# Choosing an augmentation width: ultrasoft against norm-conserving density grids

With norm-conserving pseudopotentials, the orbital cutoff also settles the density cutoff. Products of two orbitals contain wavevectors up to twice the orbital maximum, so a sphere at four times the cutoff energy holds the whole valence density. Ultrasoft potentials keep that rule for the smooth part, $|\psi|^2$, but add localized augmentation charges $Q$ whose Fourier components don't stop there. The example is a silicon-sized model with a 120 eV orbital cutoff and Gaussian charges, $Q\propto\exp(-r^2/2\sigma_Q^2)$.

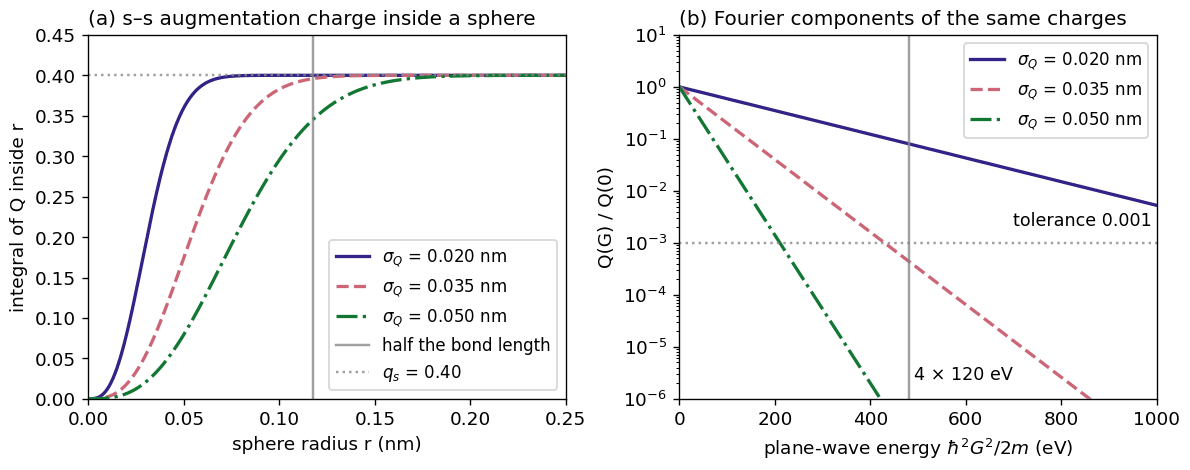

All three curves in (a) reach the same plateau, $q_s$, the integral that enters the overlap operator. At fixed projectors, that operator is therefore blind to $\sigma_Q$; the density grid is not. Nor does reducing $q_s$ towards the norm-conserving limit steepen any line in (b): it shrinks the absolute tail, while the relative decay stays the same.

**Lower bound on the width.** In (b), follow the vertical line down to the dotted tolerance and see which widths have already passed below it. For a Gaussian, the energy needed to reach $10^{-3}$ is

$$E_{\rm tol}=\frac{2(\hbar^2/2m)\ln 1000}{\sigma_Q^2}\approx\frac{0.526\ \text{eV nm}^2}{\sigma_Q^2}.$$

Setting $E_{\rm tol}=480$ eV gives $\sigma_Q\approx0.033$ nm. The 0.020 nm charge would need about 1300 eV, and since the number of grid points grows as $E^{3/2}$, between four and five times as many points.

**Upper bound.** In (a), compare each curve with the plateau at half the bond length, the radius at which equal spheres on neighbouring atoms just touch. The green curve's shortfall, about one seventh of its charge, lies outside its own sphere: partly in the neighbours' spheres, partly in the space between. For the dashed curve the shortfall is about 1%. If 1% outside the sphere is the limit, the usable window is only about 0.033–0.035 nm.

**Which setting for which purpose?**

- **One grid at four times a 120 eV cutoff:** take $\sigma_Q=0.035$ nm.
- **A lower orbital cutoff, say 70 eV:** the fourfold sphere shrinks to 280 eV. Keeping a single grid would require $\sigma_Q\approx0.043$ nm, with about 6% of the charge outside the half-bond sphere. To keep the charge compact, stay at 0.035 nm and set a separate density cutoff where the dashed line meets the tolerance. Its ratio to the orbital cutoff is then just over six, instead of four.
- **A sharper charge near the nucleus:** take 0.020 nm only with a separate, much denser augmentation grid.

The tolerance limits a relative Fourier component, not a force error. Generated pseudopotentials usually confine $Q$ within a finite radius, so their tails need not be Gaussian; for them, raise the density cutoff at fixed orbital cutoff until the forces settle.